\section{Effective correlation energy of a relaxing defect: limits and scaling}

\subsection{Model and result}

In the Street--Mott assignment for As$_2$Se$_3$, a defect centre holds $n=0$, 1 or 2 electrons in its states D$^+$, D$^0$ and D$^-$. We give the centre one classical lattice coordinate $x$ and the energy
\begin{equation}
E(n,x)=nE_0+U\delta_{n,2}-\lambda n x+\tfrac12 c x^2 .
\end{equation}
Here $E_0$ is the one-electron level at $x=0$, $U>0$ the repulsion at fixed $x$, $\lambda>0$ the coupling and $c>0$ the stiffness, taken equal for all $n$. Energy zero is the band edge to which an ionised electron goes. Different centres do not interact.

Setting $\partial E/\partial x=0$ gives $x_n=n\lambda/c$. Inserting this,
\begin{equation}
E(n)=nE_0+U\delta_{n,2}-n^2W,\qquad W=\frac{\lambda^2}{2c}.
\end{equation}
The reaction 2D$^0\to$ D$^+$ + D$^-$ therefore costs
\begin{equation}
U_{\rm eff}=E(2)+E(0)-2E(1)=U-2W .
\end{equation}
The repulsion enters once. The relaxation contributes $-4W$ from D$^-$ and $+2W$ from the two D$^0$.

\subsection{Dimensional analysis}

$E_0$ cancels in $U_{\rm eff}$ because it multiplies $n$ linearly. The remaining $U$ (energy), $\lambda$ (energy/length) and $c$ (energy/length$^2$) form one dimensionless group:
\begin{equation}
g=\frac{\lambda^2}{cU}=\frac{2W}{U},\qquad \frac{U_{\rm eff}}{U}=1-g .
\end{equation}
The sign changes at $g=1$. In the table one parameter varies while the other two stay fixed; each regime lists the leading term first and its correction second.

\begin{tabular}{llll}
Parameter & Small & Large & Crossover \\
$U$ & $-\lambda^2/c+U$ & $U-\lambda^2/c$ & $U_*=\lambda^2/c$ \\
$\lambda$ & $U-\lambda^2/c$ & $-\lambda^2/c+U$ & $\lambda_*=\sqrt{cU}$ \\
$c$ & $-\lambda^2/c+U$ & $U-\lambda^2/c$ & $c_*=\lambda^2/U$
\end{tabular}

The relative correction is $-g$ for $g\ll1$ and $-1/g$ for $g\gg1$. Close to the crossover, a fractional change $\delta$ of one parameter gives
\begin{equation}
U_{\rm eff}\simeq U_*\delta,\qquad -2U\delta,\qquad U\delta
\end{equation}
for $U$, $\lambda$ and $c$ respectively, to first order in $\delta$.

\subsection{Fast and slow processes}

A vertical ionisation $n\to n-1$ leaves the lattice at $x_n$, a distance $\lambda/c$ from the new minimum. It exceeds the thermal ionisation energy by
\begin{equation}
\tfrac12 c\left(\frac{\lambda}{c}\right)^2=W
\end{equation}
for both $n=1$ and $n=2$. The thermal energies are $W-E_0$ for D$^0$ and $3W-U-E_0$ for D$^-$.

Electron transfer between two centres shows the same distinction. With both lattices frozen at $x_1$, 2D$^0\to$ D$^+$ + D$^-$ costs $U$. The reverse transfer, frozen at $x_0$ and $x_2$, costs
\begin{equation}
-U_{\rm eff}+2W=4W-U=U(2g-1).
\end{equation}
This gives a second crossover at $g=1/2$. For $1/2<g<1$ the relaxed charged pair lies above 2D$^0$, yet the frozen transfer back still costs energy.

Relaxed charge separation is compared with the frozen transfer back in the figure, which shows both costs in units of $U$ against $g$. The relaxed cost falls through zero at $g=1$, while the frozen cost rises through zero already at $g=1/2$. Between these two crossings both costs are positive.

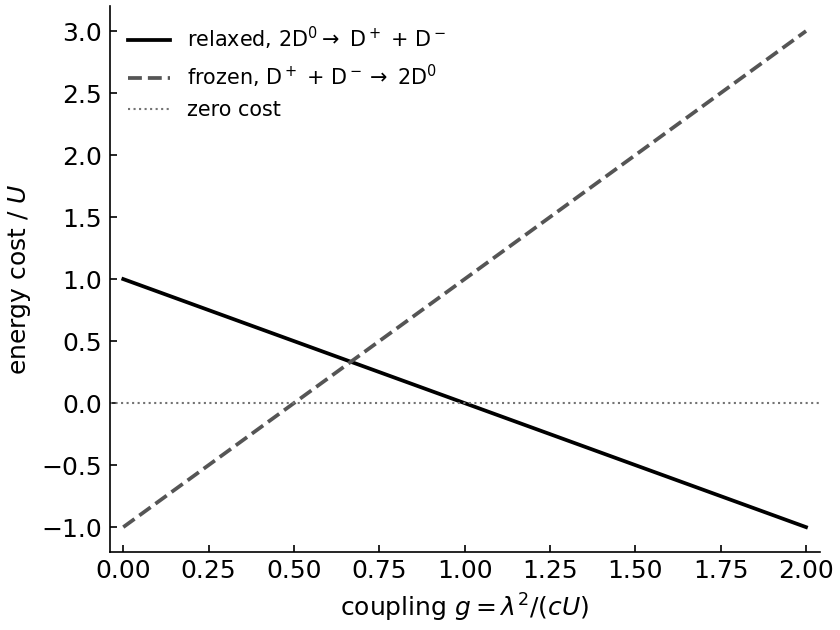

\subsection{Temperature}

Let the centres be in equilibrium with one electron each on average. The integral over $x$ gives the same factor $\sqrt{2\pi kT/c}$ for every $n$ and cancels. D$^0$ has spin weight 2; D$^+$ and D$^-$ have weight 1. Equal numbers of D$^+$ and D$^-$ require $\mu=E(2)/2=E_0+U/2-2W$, so $E(1)-\mu=-U_{\rm eff}/2$. The neutral fraction is
\begin{equation}
p_1=\frac{1}{1+\exp(-U_{\rm eff}/2kT)} .
\end{equation}
$E_0$ shifts $\mu$ but leaves $p_1$ unchanged, whether it is small or large. The limits are
\begin{equation}
p_1\simeq
\begin{cases}
q-q^2, & U_{\rm eff}<0,\ kT\ll|U_{\rm eff}|,\\
1-q, & U_{\rm eff}>0,\ kT\ll U_{\rm eff},\\
\tfrac12+U_{\rm eff}/8kT, & kT\gg|U_{\rm eff}|,
\end{cases}
\end{equation}
with $q=\exp(-|U_{\rm eff}|/2kT)$. The exponent has magnitude one at $kT=|U_{\rm eff}|/2$, which we take as the thermal crossover. At fixed $T$ it bounds a window $|1-g|<2kT/U$ around the sign change.

\subsection{Numbers for a model centre}

For a model centre of the Street--Mott kind we assume $U=0.6$~eV, $\lambda=1.5$~eV/\AA, $c=2.5$~eV/\AA$^2$ and $E_0=-0.1$~eV. The temperature is 300~K.

\begin{tabular}{ll}
Quantity & Model value \\
$x_1$ & 0.600~\AA \\
$W$ & 0.450~eV \\
$g$ & 1.50 \\
$U_{\rm eff}$ & $-0.300$~eV \\
$U_*$ & 0.900~eV \\
$\lambda_*$ & 1.22~eV/\AA \\
$c_*$ & 3.75~eV/\AA$^2$ \\
D$^0$ ionisation, thermal / vertical & 0.550 / 1.00~eV \\
D$^-$ ionisation, thermal / vertical & 0.850 / 1.30~eV \\
Frozen transfer D$^+$ + D$^-\to$ 2D$^0$ & 1.20~eV \\
Thermal window $2kT/U$ & 0.0862 \\
$p_1$ & 0.301\%
\end{tabular}

The model centre lies beyond both crossovers in $g$ and outside the thermal window. Its centres are therefore mostly charged, in equal numbers of D$^+$ and D$^-$. Stiffening the lattice past $c_*$, at fixed $U$ and $\lambda$, would make D$^0$ the stable state.